Dear colleague,

Two thermodynamic readings on a gapless wire of spinless fermions, the compressibility and the linear heat capacity, determine both Luttinger parameters: the velocity $u$ and the dimensionless $K$. Below I derive the relations, add the charge stiffness as a third reading, and apply them to the half-filled $t$–$V$ chain.

## 1. Premises and conventions

I set $\hbar=k_B=1$ until section 8. The wire is a ring of length $L$, with an odd number $N_0$ of particles in the reference ground state, density $n=N_0/L$ and chemical potential $\mu_0$. I assume the following.

- Low-energy states lie near two Fermi points $\pm k_F$. The right branch has energy $v_F(k-k_F)$ and the left branch $v_F(-k-k_F)$, both measured from $\mu_0$. Each linear branch is continued to all $k$, with its negative-energy states filled.
- $\rho_R(x)$ and $\rho_L(x)$ are the branch densities relative to the reference state.
- The interaction is

$$H_{\rm int}=\int dx\left[\frac{g_4}{2}\left(\rho_R^2+\rho_L^2\right)+g_2\,\rho_R\rho_L\right],$$

normal ordered, with constant $g_2$ and $g_4$. For spinless fermions, exchange of the two outgoing particles turns backscattering into the $g_2$ process, so $g_2$ contains both.
- Processes that open a gap are absent from the low-energy Hamiltonian.

## 2. The kinetic energy as a density squared

Define $\rho_{R,q}=\sum_k c^\dagger_k c_{k+q}$, so that $\rho_R(x)=L^{-1}\sum_q e^{iqx}\rho_{R,q}$. The fermion anticommutators give

$$[\rho_{R,q},\rho_{R,-q}]=\sum_k\left(n_k-n_{k+q}\right).$$

The normal-ordered parts cancel after a shift of $k$. The filled sea leaves the number of levels in an interval $q$, which is $qL/2\pi$. For unequal momenta the two sums cancel entirely. The left sea is filled from the other side, so its sign is reversed:

$$[\rho_{R,q},\rho_{R,-q'}]=\delta_{qq'}\frac{qL}{2\pi},\qquad [\rho_{L,q},\rho_{L,-q'}]=-\delta_{qq'}\frac{qL}{2\pi}.$$

Since $\rho_{R,q}$ lowers the momentum of one particle by $q$, the right-branch kinetic energy obeys $[H_R,\rho_{R,q}]=-v_Fq\,\rho_{R,q}$. The quadratic form

$$\frac{2\pi v_F}{L}\sum_{q>0}\rho_{R,-q}\rho_{R,q}$$

has the same commutator with every $\rho_{R,q}$. Its difference from $H_R$ therefore commutes with all the densities.

The densities generate all states at fixed particle number. To see this, count states with the Jacobi triple product, for $0<x<1$ and $y>0$:

$$\prod_{j\ge1}\left(1+yx^{j-1/2}\right)\left(1+y^{-1}x^{j-1/2}\right)=\prod_{j\ge1}\frac{1}{1-x^j}\sum_{N}y^Nx^{N^2/2}.$$

The left side counts particles and holes on levels half a spacing from $k_F$, which is where odd $N_0$ puts them. The right side counts boson excitations above the lowest state with $N$ added particles. The counts agree at each energy and each $N$, and boson states with different occupations are linearly independent, so they span the space. The difference found above can thus depend on the added number $N_R$ alone. It equals the energy of filling the next levels:

$$\sum_{j=1}^{N_R}\frac{2\pi v_F}{L}\left(j-\tfrac12\right)=\frac{\pi v_F}{L}N_R^2.$$

Removing particles gives the same expression. Adding the two pieces yields $H_R=\pi v_F\int dx\,\rho_R^2$, normal ordered, and likewise for the left branch.

## 3. Definition of $u$ and $K$

Let $\rho=\rho_R+\rho_L$ and $j=\rho_R-\rho_L$. Then

$$\rho_R^2+\rho_L^2=\tfrac12(\rho^2+j^2),\qquad \rho_R\rho_L=\tfrac14(\rho^2-j^2).$$

Inserting these in the kinetic and interaction terms gives

$$H=\frac{\pi}{2}\int dx\left[\frac{u}{K}\,\rho^2+uK\,j^2\right],$$

$$\frac{u}{K}=v_F+\frac{g_4+g_2}{2\pi},\qquad uK=v_F+\frac{g_4-g_2}{2\pi}.$$

Stability requires both combinations to be positive. Subtracting them shows that $K<1$ for $g_2>0$ and $K>1$ for $g_2<0$.

To see that $u$ is the velocity, use $[\rho_q,j_{-q}]=[j_q,\rho_{-q}]=qL/\pi$, which follows from section 2. The equations of motion are

$$i\,\partial_t\rho_q=uK\,q\,j_q,\qquad i\,\partial_t j_q=\frac{u}{K}\,q\,\rho_q .$$

Together they give $\partial_t^2\rho_q=-u^2q^2\rho_q$. The right branch supplies one oscillator for each $q>0$ and the left branch one for each $q<0$. The spectrum is therefore $\omega_q=u|q|$, with one boson mode for each nonzero $q$.

The compressibility, heat capacity and charge stiffness are derived below from this quadratic $H$ alone. For a strongly interacting lattice, take that form as the premise, with $u$ and $K$ as its two unknown parameters.

## 4. Compressibility

Let $\delta N=N_R+N_L$ and $J=N_R-N_L$. The uniform part of $H$ is

$$E_{\rm uniform}=\frac{\pi}{2L}\left[\frac{u}{K}(\delta N)^2+uK\,J^2\right].$$

For even $\delta N$ the minimum has $J=0$. Restoring the energy $\mu_0\,\delta N$ that was subtracted in section 1,

$$E(N_0+\delta N)=E(N_0)+\mu_0\,\delta N+\frac{\pi u}{2KL}(\delta N)^2 .$$

Hence $\mu-\mu_0=(\pi u/K)\,\delta N/L$, and

$$\boxed{\kappa\equiv\frac{dn}{d\mu}=\frac{K}{\pi u}}$$

## 5. Heat capacity

At fixed $N$ and for $L\gg u/T$ the mode sum becomes an integral. The thermal energy per length is

$$\frac{E_{\rm th}}{L}=\int_{-\infty}^{\infty}\frac{dq}{2\pi}\,\frac{u|q|}{e^{u|q|/T}-1}=\frac{T^2}{\pi u}\int_0^\infty\frac{x\,dx}{e^x-1}=\frac{\pi T^2}{6u},$$

because the last integral is $\pi^2/6$. When $LT\gg uK$, the sum over $J$ is Gaussian and contributes $\tfrac12$ to the total heat capacity, which vanishes per length as $L\to\infty$. Differentiation gives

$$\boxed{\frac{C}{L}=\frac{\pi T}{3u}}$$

With $\gamma=C/(LT)$, the two boxed relations invert to

$$u=\frac{\pi}{3\gamma},\qquad K=\pi u\kappa=\frac{\pi^2\kappa}{3\gamma}.$$

The heat capacity fixes $u$, and the compressibility then fixes $K$.

## 6. Charge stiffness

In real space the first equation of motion reads $\partial_t\rho+\partial_x(uK\,j)=0$. The particle current is therefore $I=uK\,j$.

Now add a potential energy $\int dx\,U(x)\rho(x)$, with force $\mathcal F=-\partial_xU$ on each particle. Its commutator with $j_q$ is $qU_q/\pi$, so

$$\partial_t j=-\frac{u}{K}\,\partial_x\rho+\frac{\mathcal F}{\pi}.$$

Where the force and density are uniform, the gradient term vanishes. Define the stiffness $D$ by $dI/dt=D\mathcal F$. Then

$$\boxed{D=\frac{uK}{\pi}=\kappa u^2}$$

The second form contains thermodynamic quantities alone, so a measured $D$ tests the pair $(u,K)$. For carriers of charge $\pm e$ in a field varying as $e^{-i\omega t}$, the conductivity at $\omega\ne0$ is $ie^2D/\omega$.

## 7. What Galilean invariance adds

Suppose that the kinetic energy is $\tfrac12\sum_i p_i^2/m$, that the interaction depends on particle separations alone, and that there is no lattice or disorder. Internal forces cancel in the total momentum $P$, so $dP/dt=N\mathcal F$. The average current is $I=P/(mL)$. Thus $D=n/m$, and

$$\boxed{uK=\frac{\pi n}{m}}$$

One thermodynamic reading now suffices. Combining this result with $\kappa$ gives $u^2=n/(m\kappa)$.

Hard rods of length $b$ test the three results together. Put $N$ spinless fermions with this hard core in a box, and subtract $b$ from the coordinate of each particle for every particle to its left. This maps them to free fermions in a length $L'=L(1-nb)$ for large $N$. The ground-state energy per original length is

$$e(n)=\frac{\pi^2n^3}{6m(1-nb)^2},\qquad \frac1\kappa=e''(n)=\frac{\pi^2n}{m(1-nb)^4}.$$

The mapped fermions have density $n/(1-nb)$ and velocity $v'=\pi n/[m(1-nb)]$. Their heat capacity is $C=\pi TL'/(3v')$, so

$$\frac{C}{L}=\frac{\pi T}{3}\,\frac{m(1-nb)^2}{\pi n}\quad\Rightarrow\quad u=\frac{\pi n}{m(1-nb)^2}.$$

The inversion of section 5 gives $K=\pi u\kappa=(1-nb)^2$. The product is $uK=\pi n/m$, as Galilean invariance demands.

## 8. The half-filled $t$–$V$ chain

With lattice spacing $a$, the model is

$$H=-t\sum_j\left(c_{j+1}^\dagger c_j+{\rm h.c.}\right)+V\sum_j\left(n_j-\tfrac12\right)\left(n_{j+1}-\tfrac12\right),\qquad n=\frac1{2a}.$$

I take as a premise the Bethe-ansatz result for $t>0$ and $|V|<2t$, where the half-filled chain is gapless. With $\hbar$ restored,

$$\cos\eta=\frac{V}{2t},\quad 0<\eta<\pi,\qquad K=\frac{\pi}{2(\pi-\eta)},\qquad u=\frac{\pi ta}{\hbar}\,\frac{\sin\eta}{\eta}.$$

At $V=0$, $\eta=\pi/2$ gives $K=1$ and $u=2ta/\hbar$, the band velocity at half filling.

**A check at weak coupling.** At filling $\nu=na$, the free Fermi sea has bond average $\langle c_j^\dagger c_{j+1}\rangle=\sin(\pi\nu)/\pi$. Wick's theorem gives $\langle n_jn_{j+1}\rangle=\nu^2-\sin^2(\pi\nu)/\pi^2$. To first order in $V$, and up to terms constant or linear in $\nu$, the energy per site is

$$\varepsilon(\nu)=-\frac{2t}{\pi}\sin(\pi\nu)+V\left[\nu^2-\frac{\sin^2(\pi\nu)}{\pi^2}\right],\qquad \varepsilon''\left(\tfrac12\right)=4\left(\frac{\pi t}{2}+V\right).$$

Since $\mu=d\varepsilon/d\nu$, we have $\kappa=1/(a\varepsilon'')$. The compressibility relation then gives

$$\frac{\hbar u}{K}=\frac{a\varepsilon''}{\pi}=2ta+\frac{4}{\pi}\,aV.$$

The Bethe-ansatz ratio is $\hbar u/K=2ta\,(\pi-\eta)\sin\eta/\eta$. Its expansion about $\eta=\pi/2$ has the same constant and linear terms.

**Relations with units.** Restoring $\hbar$ and $k_B$,

$$\kappa=\frac{K}{\pi\hbar u},\qquad \frac CL=\frac{\pi k_B^2T}{3\hbar u},\qquad D=\frac{uK}{\pi\hbar},\qquad K=\frac{\pi^2k_B^2T\,\kappa}{3\,C/L}.$$

**Numbers.** Take a model chain with assumed hopping $t$ = 100 meV, assumed repulsion $V$ = 100 meV and assumed spacing $a$ = 0.5 nm, at a temperature of 10 K. The thermal energy is 0.862 meV, below one hundredth of $\hbar u/a$ = 260 meV. I express the stiffness as a dynamical mass $n/D$ in units of the electron mass $m_e$.

| Quantity | $V=0$ | Interacting chain |
|---|---|---|
| $u$ (m/s) | 1.52 × 10⁵ | 1.97 × 10⁵ |
| $K$ | 1 | 0.750 |
| $dn/d\mu$ (eV⁻¹ nm⁻¹) | 3.18 | 1.84 |
| $C/(Lk_B)$ (nm⁻¹) | 0.00902 | 0.00695 |
| $n/(Dm_e)$ | 2.39 | 2.46 |

Repulsion raises $u$ here and lowers both the compressibility and the heat capacity. Putting the last column's $dn/d\mu$ and $C/L$ into the formula for $K$ returns 0.750.

$V$ runs from attraction to repulsion in the figure, with $t$ = 100 meV, $a$ = 0.5 nm and the temperature of 10 K held fixed; the curves show $dn/d\mu$ and $C/L$, each divided by its value at $V=0$, together with $K$. Both ratios fall as $V$ increases, the compressibility more steeply. Their quotient, compressibility over heat capacity, is $K$, which passes through 1 at $V=0$.

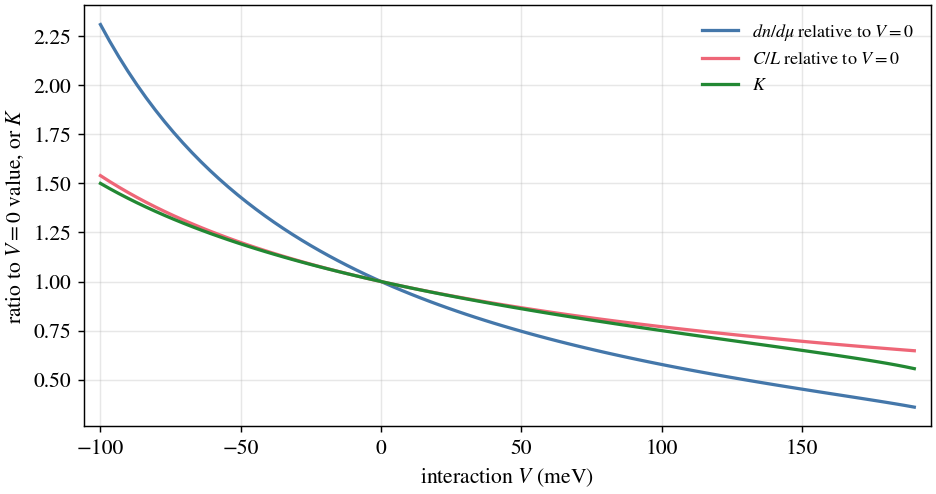

The lattice removes the premise of section 7. Near the band bottom the mass is $m_b=\hbar^2/(2ta^2)$, or 1.52 $m_e$ for this chain, which differs from the dynamical mass even at $V=0$. If you took $u$ from the heat capacity and then imposed $uK=\pi\hbar n/m_b$, you would infer $K$ = 1.21. That value exceeds 1 and would signal attraction in a repulsive chain. The compressibility gives $K$ = 0.750, on the repulsive side.